# Bubbler delivery: rate, temperature sensitivity, saturation of the bubbles

## 1. Premises and conventions

A carrier gas enters a vessel below the surface of a liquid precursor, rises as bubbles, takes up vapour and leaves through the headspace.

- $F_c$: molar flow of carrier. $F$: molar flow of precursor vapour at the outlet. Both in mol/s.
- $P$: total pressure. It is taken as uniform in the vessel, so the weight of the liquid column and the capillary pressure are left out.
- $T$: temperature, the same in liquid and gas.
- The gas mixture is ideal. The vapour is a single molecular species.
- The carrier does not dissolve. The flow is steady, so carrier leaves at the rate $F_c$ at which it enters.
- The molar volume of the liquid is set to zero. Its chemical potential then depends on $T$ alone.
- $p_v(T)$: equilibrium partial pressure of the precursor, with $p_v<P$.
- $\Delta H_v$: molar enthalpy of vaporisation, vapour minus liquid, positive.

## 2. Delivery rate of a saturated carrier

In an ideal mixture the mole fraction equals partial pressure over total pressure. The outlet gas contains carrier and vapour, so saturation means

$$\frac{F}{F+F_c}=\frac{p_v}{P}.$$

Multiply out: $FP=Fp_v+F_cp_v$. Collect $F$:

$$F=F_c\,\frac{p_v}{P-p_v}. \tag{1}$$

The denominator is the partial pressure of the carrier. The rate is proportional to $F_c$ as long as the outlet gas stays saturated.

## 3. Temperature dependence of the vapour pressure

Equilibrium between liquid and vapour requires equal chemical potentials:

$$\mu_l(T)=\mu^\circ(T)+RT\ln\frac{p_v}{p^\circ},$$

where $\mu^\circ$ belongs to the ideal vapour at the fixed reference pressure $p^\circ$. The total pressure does not appear, so $p_v$ depends on $T$ alone.

Divide by $T$ and differentiate. The Gibbs–Helmholtz relation gives $d(\mu/T)/dT=-H/T^2$ for each phase, with $H$ the molar enthalpy. Hence

$$R\,\frac{d\ln p_v}{dT}=-\frac{H_l}{T^2}+\frac{H_v}{T^2},
\qquad
\frac{d\ln p_v}{dT}=\frac{\Delta H_v}{RT^2}. \tag{2}$$

For constant $\Delta H_v$, integration from $T_1$ to $T_2$ gives

$$p_v(T_2)=p_v(T_1)\exp\!\left[\frac{\Delta H_v}{R}\left(\frac1{T_1}-\frac1{T_2}\right)\right]. \tag{3}$$

## 4. Sensitivity of the delivery rate

Hold $F_c$ and $P$ fixed. The logarithm of (1) is

$$\ln F=\ln F_c+\ln p_v-\ln(P-p_v).$$

Differentiate:

$$\frac{d\ln F}{dT}=\left(\frac1{p_v}+\frac1{P-p_v}\right)\frac{dp_v}{dT}
=\frac{P}{P-p_v}\,\frac{d\ln p_v}{dT}.$$

Insert (2):

$$\boxed{\;\frac{d\ln F}{dT}=\frac{P}{P-p_v}\,\frac{\Delta H_v}{RT^2}\;} \tag{4}$$

Two effects add. More vapour enters each mole of carrier because $p_v$ rises. The partial pressure of the carrier falls by the same amount, which raises the ratio of vapour to carrier further. The second effect supplies the factor $P/(P-p_v)>1$. This factor tends to 1 for $p_v/P\to0$ and diverges for $p_v\to P$.

The pressure sensitivity at fixed $T$ and $F_c$ follows from the same logarithm:

$$\frac{\partial\ln F}{\partial\ln P}=-\frac{P}{P-p_v}. \tag{5}$$

The factor is the same because $F/F_c$ depends on $p_v/P$ alone. To hold $F$ constant during a change of temperature, $P$ must follow $p_v$ in proportion:

$$\left(\frac{dP}{dT}\right)_{F}=P\,\frac{\Delta H_v}{RT^2}. \tag{6}$$

## 5. Diffusion inside one bubble

Equation (1) presumes saturation. The next steps find how far a bubble gets during its rise.

**Further premises.** The bubble is a sphere of initial diameter $d$ and radius $a=d/2$, free of vapour at $t=0$. Gas motion inside is radial, without circulation. The gas at the surface is in equilibrium with the liquid. The diffusion coefficient $D$ is constant.

**Total flux.** Let $y(r,t)$ be the mole fraction of vapour and $c=P/(RT)$ the total molar density. Since $c$ is constant, conservation of all moles demands that the total radial flux $N$ obey

$$\frac1{r^2}\frac{\partial(r^2N)}{\partial r}=0 .$$

Thus $r^2N$ does not depend on $r$. It vanishes at the centre, where $N$ is finite, so $N=0$ throughout the gas.

**Diffusion equation.** Fick's law, written relative to the molar-average motion, gives the vapour flux $-cD\,\partial y/\partial r+yN$. With $N=0$, the vapour balance is

$$\frac{\partial y}{\partial t}=\frac{D}{r^2}\frac{\partial}{\partial r}\left(r^2\frac{\partial y}{\partial r}\right). \tag{7}$$

**Where diluteness enters.** The surface value is $y_s=p_v/P$. By the maximum principle $0\le y\le y_s$, so the mean $\bar y$ lies in the same interval. The amount of carrier in the bubble is fixed. The radius therefore grows to

$$a(t)=a\,(1-\bar y)^{-1/3}\le a\,(1-y_s)^{-1/3}. \tag{8}$$

For $y_s\to0$ the growth vanishes. In this dilute limit (7) holds on a sphere of fixed radius $a$, with $y(a,t)=y_s$ and $y(r,0)=0$.

## 6. Solution and mean saturation

Define the deficit $\theta=1-y/y_s$ and put $w=r\theta$. Then

$$\frac1{r^2}\frac{\partial}{\partial r}\left(r^2\frac{\partial\theta}{\partial r}\right)=\frac1r\frac{\partial^2w}{\partial r^2},$$

and the problem becomes

$$\frac{\partial w}{\partial t}=D\frac{\partial^2w}{\partial r^2},\qquad w(0,t)=w(a,t)=0,\qquad w(r,0)=r .$$

The condition at $r=0$ expresses a finite $\theta$ at the centre. Each function

$$\sin\frac{n\pi r}{a}\;e^{-n^2\pi^2Dt/a^2},\qquad n=1,2,\dots$$

satisfies the equation and both boundary conditions. The sines are complete and orthogonal on $0<r<a$, so

$$w=\sum_{n=1}^\infty b_n\sin\frac{n\pi r}{a}\;e^{-n^2\pi^2Dt/a^2},\qquad
b_n=\frac2a\int_0^a r\sin\frac{n\pi r}{a}\,dr .$$

Integration by parts gives

$$\int_0^a r\sin\frac{n\pi r}{a}\,dr=\frac{(-1)^{n+1}a^2}{n\pi},\qquad
b_n=\frac{2a(-1)^{n+1}}{n\pi}. \tag{9}$$

The saturation fraction $f$ is the vapour content of the bubble divided by its content at saturation. Its deficit is the volume mean of $\theta$:

$$1-f=\frac{3}{a^3}\int_0^a r^2\theta\,dr=\frac3{a^3}\int_0^a r\,w\,dr .$$

For $t>0$ the series converges uniformly, so it may be integrated term by term. The integral in (9) appears a second time, and the signs cancel:

$$1-f=\frac3{a^3}\sum_{n=1}^\infty\frac{2a}{n\pi}\,\frac{a^2}{n\pi}\,e^{-n^2\pi^2Dt/a^2}.$$

With $a=d/2$:

$$\boxed{\;f=1-\frac6{\pi^2}\sum_{n=1}^\infty\frac1{n^2}\exp\!\left(-\frac{4n^2\pi^2Dt}{d^2}\right)\;} \tag{10}$$

At $t=0$ the sum is $\pi^2/6$ and $f=0$. For $t\to\infty$, $f\to1$.

## 7. Limits and a design rule

**Early times.** Put $s=4Dt/d^2$. Differentiating (10) gives

$$\frac{df}{ds}=6\sum_{n=1}^\infty e^{-n^2\pi^2s}.$$

Poisson summation states

$$1+2\sum_{n=1}^\infty e^{-n^2\pi^2s}=\frac1{\sqrt{\pi s}}\left(1+2\sum_{m=1}^\infty e^{-m^2/s}\right).$$

For $s\to0$ the sum on the right vanishes faster than any power of $s$. Drop it and integrate from $f(0)=0$:

$$f\simeq6\sqrt{\frac s\pi}-3s\qquad(s\to0). \tag{11}$$

Uptake starts as the square root of time.

**Sufficient rise time.** In (10) each exponential is at most the one with $n=1$, and the weights $6/(\pi^2n^2)$ add up to 1. Therefore

$$1-f\le\exp\!\left(-\frac{4\pi^2Dt}{d^2}\right). \tag{12}$$

A deficit no larger than $\varepsilon$ is guaranteed by

$$t\ge\frac{d^2}{4\pi^2D}\ln\frac1\varepsilon . \tag{13}$$

The sufficient time grows as the square of the bubble diameter.

How closely do the early-time form (11) and the bound (12) follow the actual uptake? The plot compares both with the full series (10) as functions of $s=4Dt/d^2$, the only parameter that enters, with (12) written as a lower bound on $f$. The early-time form stays on the full curve through most of the uptake and then bends down, while the bound is far too low at first and approaches the full curve near saturation.

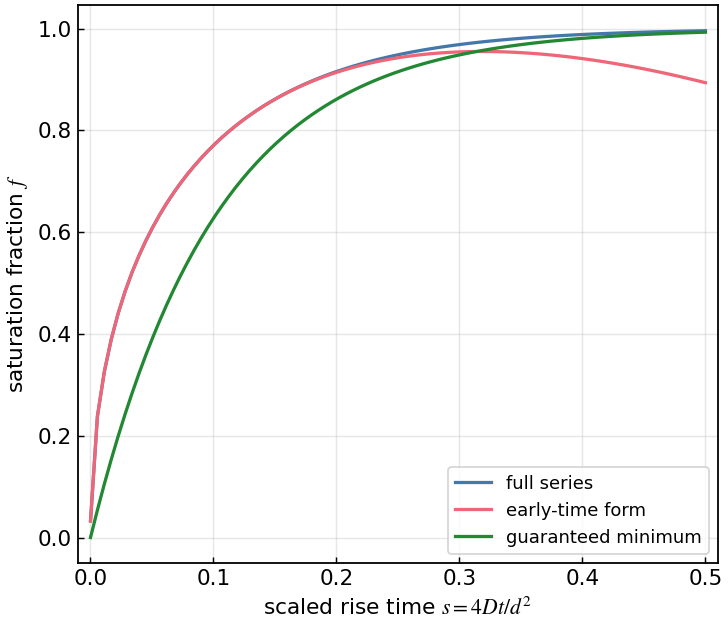

**Truncation.** By the same argument, the terms of (10) with $n>M$ contribute at most $\exp[-4(M+1)^2\pi^2Dt/d^2]$.

## 8. Delivery with incomplete saturation

Let all bubbles have the same $d$ and the same rise time, and let no vapour be taken up in the headspace. The outlet mole fraction is then $fp_v/P$. The balance of section 2 holds with $p_v$ replaced by $fp_v$:

$$F=F_c\,\frac{fp_v}{P-fp_v}. \tag{14}$$

The differentiation of section 4 carries over:

$$\frac{d\ln F}{dT}=\frac{P}{P-fp_v}\left(\frac{\Delta H_v}{RT^2}+\frac{d\ln f}{dT}\right). \tag{15}$$

For $f=1$ at all temperatures this is (4). If $f<1$ does not depend on $T$, the sensitivity lies between $\Delta H_v/(RT^2)$ and the value of (4).

## 9. Numerical illustration: a model titanium isopropoxide bubbler

**Operating conditions.** $T=$ 320 K, $P=$ 20000 Pa, $F_c=$ 10⁻⁴ mol/s.

**Model parameters.** The liquid is a model precursor standing in for titanium isopropoxide. All of the following values are assumed, and the results belong to this model:

| Quantity | Assumed value |
|---|---|
| $p_v$ at the operating temperature | 60 Pa |
| $\Delta H_v$, constant | 60000 J/mol |
| $D$ at the operating pressure | 0.2 cm²/s |
| bubble diameter $d$ | 6 mm |
| rise height | 30 mm |
| rise speed, constant | 0.2 m/s |

$D$, $d$, height and speed are taken as independent of temperature, so $f$ is too.

**Saturated rate.** Equation (1) gives $F=$ 3.01 × 10⁻⁷ mol/s.

**Temperature sensitivity.** The factor $P/(P-p_v)$ is 1.003. Equation (4) gives 7.07 % per kelvin. To first order, holding the rate within 1 % of its set value requires holding the temperature within 0.14 K.

**Finite step.** For a rise of 2 K, (3) and (1) give a rate higher by 15.1 %. This exceeds the linear estimate of 14.1 %.

**Compensation by pressure.** By (6), a constant rate requires $P$ to rise by 1410 Pa per kelvin.

**Saturation.** The rise time is height over speed, 0.150 s. Equation (10), summed to $n=9$, gives $f=$ 0.977. By (8), the radius grows by at most 0.10 %, which is the change left out by the dilute limit. Equation (14) then gives a delivered rate of 2.9 × 10⁻⁷ mol/s.

**Bubble size.** A bubble of twice the diameter with the same rise time reaches $f=$ 0.727.

**Design rule.** For $\varepsilon=$ 0.01, (13) asks for a rise time of 0.210 s at the original diameter. At the assumed speed this is a rise height of 42.0 mm.